## Range of validity of the Stoney formula

A film under stress bends the substrate on which it is grown. The Stoney formula gives the curvature as

$$\kappa_{St} = \frac{6\,\sigma h_f}{M h_s^2},$$

where $h_f$ and $h_s$ are the thicknesses of film and substrate, $M$ is the biaxial modulus of the substrate and $\sigma$ is the film stress. It holds in the limit of a very thin film. How thin the film must be depends on which stress $\sigma$ denotes. The *misfit stress* is the stress the film would have on a flat, rigid substrate; the *mean film stress* is what remains after the substrate has bent and stretched. The figure compares the formula, used with each stress in turn, with the curvature $\kappa$ from linear elastic theory for a film and substrate of equal biaxial modulus.

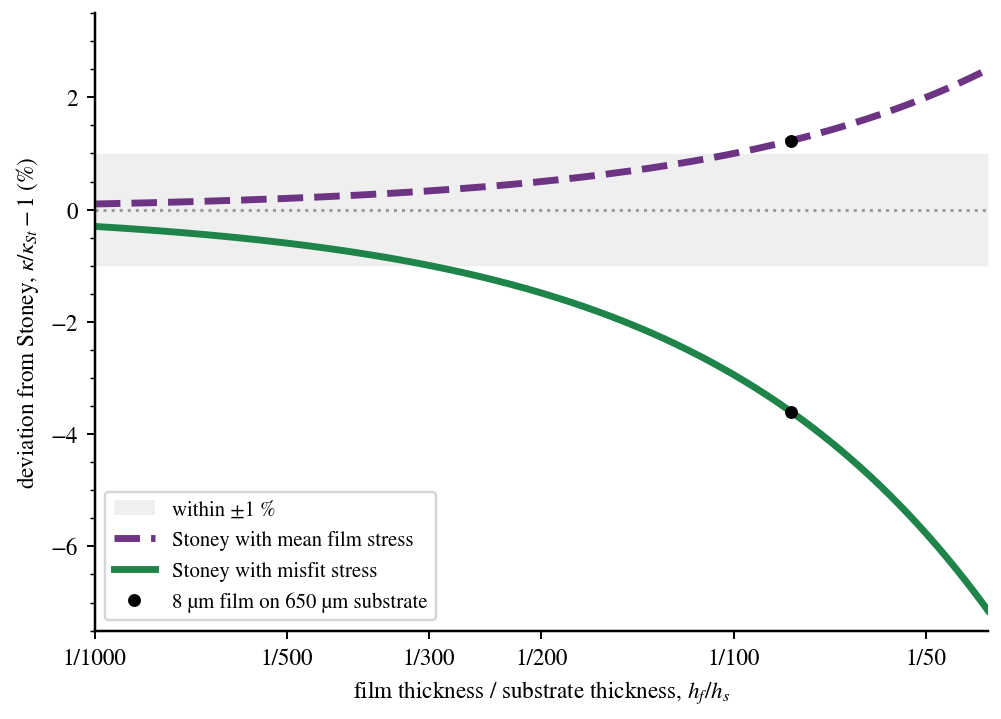

**Limits for one per cent.** The grey band marks agreement within ±1 %. The solid green curve leaves it at a thickness ratio of about 1/300, the dashed purple curve at 1/100. On a 650 µm substrate these ratios correspond to films of about 2.2 µm and 6.5 µm. The black dots show an 8 µm film on that substrate, which is too thick by either criterion.

For another tolerance, the band can be redrawn in the mind. At ±2 %, the purple curve reaches the edge at the tick 1/50, while the green curve has already crossed between 1/200 and 1/100. The permitted film thickness is roughly proportional to the tolerance as long as the deviations are small.

**Origin of the two signs.** With $h = h_f/h_s$, the green curve follows

$$\frac{\kappa}{\kappa_{St}} = \frac{1}{(1+h)^3} \approx 1 - 3h.$$

The film adds to the bending stiffness, which grows as the cube of the total thickness. The formula counts only the substrate and therefore predicts too much curvature.

The purple curve describes the same bent plate, but its reference stress is smaller. Stretching and bending of the substrate relieve a fraction of about $4h$ of the misfit stress. This outweighs the $3h$ lost from the curvature, so the deviation becomes approximately $+h$.

The separation of the curves thus measures the stress relief. At the tick 1/50 they stand at about +2.0 % and −5.8 %. Since the actual curvature is the same in both cases, the ratio of mean film stress to misfit stress is

$$\frac{1 - 0.058}{1 + 0.020} \approx 0.92.$$

The film has lost about 8 % of its misfit stress, in agreement with $4h$. The same division at the two black dots gives the relief in the 8 µm film.

**Use in measurement.** When a stress is inferred from a measured curvature, the formula returns a value between the two stresses: smaller in magnitude than the misfit stress and larger than the mean film stress. Outside the thin-film range, the inferred value $\sigma_{inf}$ can be corrected without a new measurement:

- misfit stress: $\sigma_{inf}(1+h)^3$
- mean film stress: $\sigma_{inf}(1-h+h^2)$

These corrections and the limits above assume equal biaxial moduli, a uniform misfit and small deflections, away from the plate's edges. If the film's modulus is $m$ times that of the substrate, the leading deviation for the misfit stress becomes $(1-4m)h$; a stiffer film must therefore be thinner still for the same accuracy. The limits concern film thickness alone: an error in the substrate thickness enters separately, and approximately doubles in the inferred stress because $h_s$ is squared.